# Long waves, the boundary cutoff, and why the Herring $\omega^2$ rate converges

## Setup and claim

I model a cubic semiconductor crystal as a $d$-dimensional medium with $d$ acoustic polarisations. All share the dispersion $\omega=vq$ with one speed $v$, up to a highest angular frequency $\omega_m$. Each mode has the classical heat capacity $k_B$. A mode decays at the rate

$$\frac1\tau=a+A_n\omega^n,\qquad a=\frac vL,\quad n>0,$$

where $L$ is the boundary length. I write $A_2=B$ for the Herring rate, given here to all branches, and $A_4=A$ for a quartic rate with $A$ independent of temperature $T$. $B$ may depend on $T$ but not on $\omega$.

Both routes need one mode sum. The directional average of $v_x^2$ is $v^2/d$, and the $d$ polarisations cancel the $1/d$. For any function $F(\omega)$ and volume $V$ (a $d$-dimensional volume),

$$\frac{k_B}{V}\sum_{\text{modes}}v_x^2F(\omega)=K_d\int_0^{\omega_m}\omega^{d-1}F(\omega)\,d\omega,\qquad K_d=\frac{k_Bv^2S_d}{(2\pi v)^d},$$

with $S_d=2\pi^{d/2}/\Gamma(d/2)$. In three dimensions $S_3=4\pi$ and $K_3=k_B/(2\pi^2v)$.

I want to show three things:

1. Without boundaries ($a=0$), the conductivity $\kappa$ is finite if and only if $n<d$.
2. For $d=3$, $n=4$ and $\omega_m\to\infty$,
$$\kappa_4=\frac{k_B}{4\sqrt2\,\pi v}\,A^{-3/4}\left(\frac Lv\right)^{1/4}.$$
3. For $d=3$, $n=2$ and finite $\omega_m$, $\kappa$ converges as $L\to\infty$:
$$\kappa_2=\kappa_\infty\left[1-\frac\pi2\,r+O(r^2)\right],\qquad \kappa_\infty=\frac{k_B\omega_m}{2\pi^2vB},\quad r=\frac{1}{\omega_m}\sqrt{\frac{v}{BL}}.$$

## Route 1: steady state, integral over frequency

I apply a small uniform gradient $dT/dx$. With $n_0$ the equilibrium occupation and $N$ the actual one, the linearised Boltzmann equation is

$$v_x\frac{\partial n_0}{\partial T}\frac{dT}{dx}=-\frac{N-n_0}{\tau}.$$

The heat flux is $J_x=V^{-1}\sum\hbar\omega v_x(N-n_0)$. I insert the solution for $N-n_0$, use $\hbar\omega\,\partial n_0/\partial T=k_B$, and compare with $J_x=-\kappa\,dT/dx$:

$$\kappa=\frac{k_B}{V}\sum v_x^2\tau=K_d\int_0^{\omega_m}\frac{\omega^{d-1}}{a+A_n\omega^n}\,d\omega.$$

**Convergence.** I set $a=0$ and start the integral at $\varepsilon>0$:

$$\int_\varepsilon^{\omega_m}\omega^{d-1-n}d\omega=\begin{cases}\dfrac{\omega_m^{d-n}-\varepsilon^{d-n}}{d-n},&n\ne d,\\\ln(\omega_m/\varepsilon),&n=d.\end{cases}$$

As $\varepsilon\to0$ this stays finite if and only if $n<d$. With $a>0$ the denominator is at least $a$, so the integral up to $\omega_m$ is finite for every $n>0$.

**Quartic rate.** For $d=3$ and $\omega_m\to\infty$ I put $\omega=(a/A)^{1/4}x$:

$$\int_0^\infty\frac{\omega^2\,d\omega}{a+A\omega^4}=a^{-1/4}A^{-3/4}I,\qquad I=\int_0^\infty\frac{x^2}{1+x^4}\,dx.$$

The substitution $x\to1/x$ gives $I=\int_0^\infty dx/(1+x^4)$. I add the two forms and set $u=x-1/x$:

$$2I=\int_0^\infty\frac{1+x^{-2}}{x^2+x^{-2}}\,dx=\int_{-\infty}^{\infty}\frac{du}{u^2+2}=\frac{\pi}{\sqrt2}.$$

Hence $I=\pi/(2\sqrt2)$. Multiplying by $K_3$ and using $a=v/L$ gives claim 2. No temperature remains, and $\kappa_4$ grows as $L^{1/4}$.

**Herring rate.** Here I keep $\omega_m$ finite. Since $\omega^2/(a+B\omega^2)=B^{-1}[1-a/(a+B\omega^2)]$,

$$\kappa_2=\frac{k_B}{2\pi^2vB}\left[\omega_m-\sqrt{\frac aB}\arctan\left(\omega_m\sqrt{\frac Ba}\right)\right]=\kappa_\infty\left[1-r\arctan\frac1r\right].$$

With $\arctan(1/r)=\pi/2-\arctan r$ and $\arctan r\le r$, this is claim 3. The boundary deficit vanishes as $L^{-1/2}$.

## Route 2: equilibrium fluctuations, integral over time

Now I apply no gradient. The classical Green–Kubo formula reads

$$\kappa=\frac{V}{k_BT^2}\int_0^\infty\langle J_x(0)J_x(t)\rangle\,dt,\qquad J_x=\frac1V\sum v_x\,\delta E,$$

where $\delta E$ is the deviation of a mode energy from its mean. The means drop out of $J_x$ because modes with opposite $v_x$ cancel. A classical harmonic mode has the energy distribution $e^{-E/k_BT}/(k_BT)$, so $\langle\delta E^2\rangle=(k_BT)^2$. I let each fluctuation decay as $e^{-t/\tau}$ and take different modes as uncorrelated. The factors of $T$ cancel:

$$\kappa=K_d\int_0^\infty e^{-at}C_n(t)\,dt,\qquad C_n(t)=\int_0^{\omega_m}\omega^{d-1}e^{-A_n\omega^nt}\,d\omega.$$

**Convergence.** With $s=A_n\omega^nt$ and the lower incomplete gamma function $\gamma$,

$$C_n(t)=\frac{\gamma(d/n,\,A_n\omega_m^nt)}{n\,(A_nt)^{d/n}}\;\longrightarrow\;\frac{\Gamma(d/n)}{n\,(A_nt)^{d/n}}\qquad(t\to\infty).$$

At short times $C_n\le\omega_m^d/d$, so only the tail $t^{-d/n}$ can make the integral diverge. For $a=0$ it converges if and only if $d/n>1$, which is claim 1. The low-frequency divergence of Route 1 appears here as a current memory that decays too slowly.

**Quartic rate.** For $d=3$ and $\omega_m\to\infty$ the tail form holds at all $t>0$:

$$\int_0^\infty e^{-at}C_4(t)\,dt=\frac{\Gamma(3/4)}{4A^{3/4}}\int_0^\infty t^{-3/4}e^{-at}\,dt=\frac{\Gamma(3/4)\,\Gamma(1/4)}{4A^{3/4}a^{1/4}}.$$

The reflection formula gives $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. The result is $\pi/(2\sqrt2)\,A^{-3/4}a^{-1/4}$, and $K_3$ turns it into claim 2.

**Herring rate.** First I take $a=0$ and write $c=B\omega_m^2$. Integration by parts, with vanishing end terms, gives

$$\int_0^\infty C_2\,dt=\frac1{2B^{3/2}}\int_0^\infty t^{-3/2}\gamma(\tfrac32,ct)\,dt=\frac{1}{B^{3/2}}\int_0^\infty c^{3/2}e^{-ct}\,dt=\frac{\omega_m}{B}.$$

Times $K_3$ this is $\kappa_\infty$. The boundary removes $K_3\int_0^\infty(1-e^{-at})C_2\,dt$. The tail form $C_2\to\sqrt\pi/[4(Bt)^{3/2}]$ contributes

$$\frac{\sqrt\pi}{4B^{3/2}}\int_0^\infty\frac{1-e^{-at}}{t^{3/2}}\,dt=\frac{\sqrt\pi}{4B^{3/2}}\,2\sqrt{\pi a}=\frac{\pi}{2B}\sqrt{\frac aB}.$$

The tail form includes frequencies above $\omega_m$, which I must subtract. Since $1-e^{-at}\le at$, their share is at most

$$a\int_{\omega_m}^\infty\omega^2\int_0^\infty t\,e^{-B\omega^2t}\,dt\,d\omega=\frac{a}{B^2\omega_m}.$$

Divided by $\omega_m/B$, the two pieces are $\pi r/2$ and at most $r^2$. This is claim 3 again.

## Numbers for a model crystal

I assume $v$ = 5000 m/s, $\omega_m$ = 4 × 10¹³ s⁻¹, $B$ = 10⁻¹⁶ s and, for the quartic comparison, $A$ = 10⁻⁴² s³. The Herring limit is then $\kappa_\infty$ = 56.0 W/(m K). The table uses the arctangent form for $\kappa_2$ and claim 2 for $\kappa_4$.

| $L$ (µm) | $r$ | $\kappa_2$ (W/(m K)) | $\kappa_4$ (W/(m K)) |
|---|---|---|---|
| 1 | 0.177 | 42.1 | 18.5 |
| 10 | 0.0559 | 51.2 | 32.9 |
| 100 | 0.0177 | 54.4 | 58.4 |

Each tenfold increase of $L$ multiplies $\kappa_4$ by $10^{1/4}$, or 1.78, while $\kappa_2$ approaches its limit.

Whereas $\kappa_2$ levels off below $\kappa_\infty$ as $L$ grows, $\kappa_4$ keeps rising, as a straight line on logarithmic axes, and crosses both $\kappa_2$ and that limit. The figure plots the arctangent form for $\kappa_2$ and claim 2 (with $\omega_m\to\infty$) for $\kappa_4$ against $L$, at fixed $v$ = 5000 m/s, $B$ = 10⁻¹⁶ s and $A$ = 10⁻⁴² s³, with $\omega_m$ = 4 × 10¹³ s⁻¹ in $\kappa_2$ and $\kappa_\infty$.

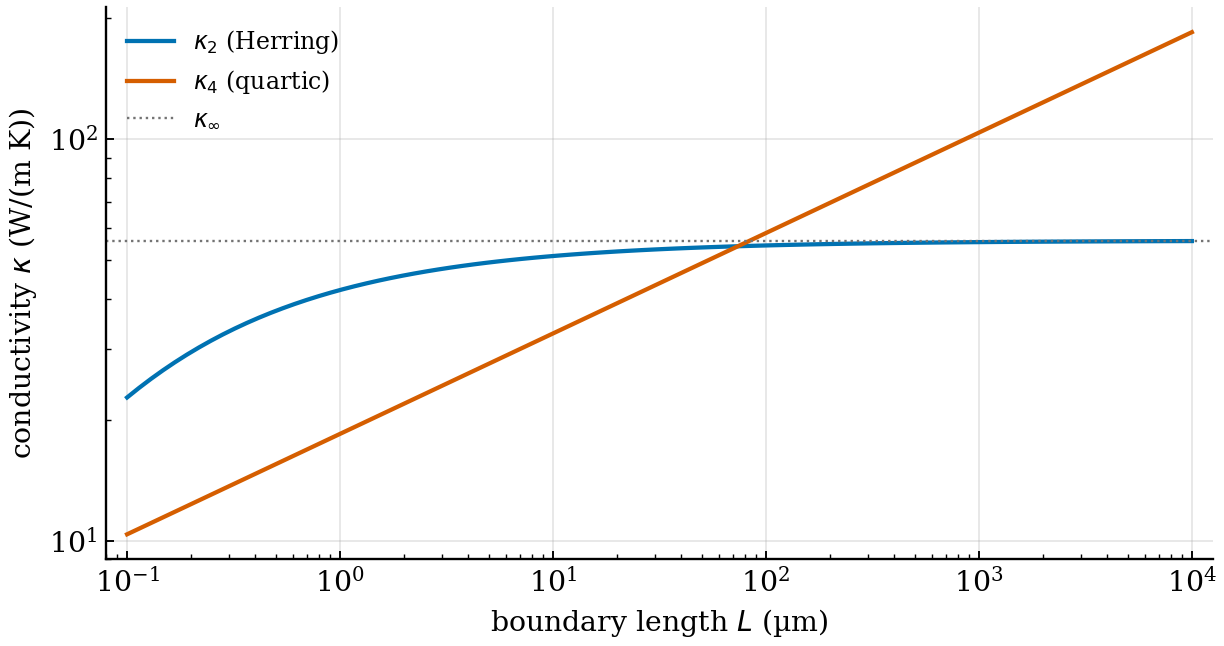

A finite $\omega_m$ lowers $\kappa_4$ by $K_3\int_{\omega_m}^\infty\omega^2\,d\omega/(a+A\omega^4)$. This is less than $K_3/(A\omega_m)$ = 3.50 W/(m K) for every $L$, so it cannot stop the growth.

The quantum heat capacity of a mode is $k_B(y/\sinh y)^2$ with $y=\hbar\omega/(2k_BT)$, which decreases with $\omega$. At an assumed $T$ = 600 K it is 0.979 $k_B$ at $\omega_m$. With the same rates in Route 1, the quantum heat capacity would therefore leave $\kappa_2$ between 0.979 times its tabulated value and that value.

## What each route assumes

**Both routes** use linear isotropic dispersion, one speed and one rate for all polarisations, classical modes, and a boundary rate $v/L$ that adds to the bulk rate. Claim 2 also takes $\omega_m\to\infty$ and a temperature-independent $A$. Claim 3 needs a finite $\omega_m$.

**Route 1** assumes a steady state linear in a small uniform gradient, and a collision term that returns each mode to local equilibrium in its own time $\tau$.

**Route 2** assumes the classical Green–Kubo formula, a heat current that is the sum of mode energies times group velocities, Gaussian mode amplitudes (hence the exponential energy distribution), exponential decay of each energy fluctuation, and no correlation between different modes. The boundary enters as the uniform damping factor $e^{-vt/L}$ of the current correlation.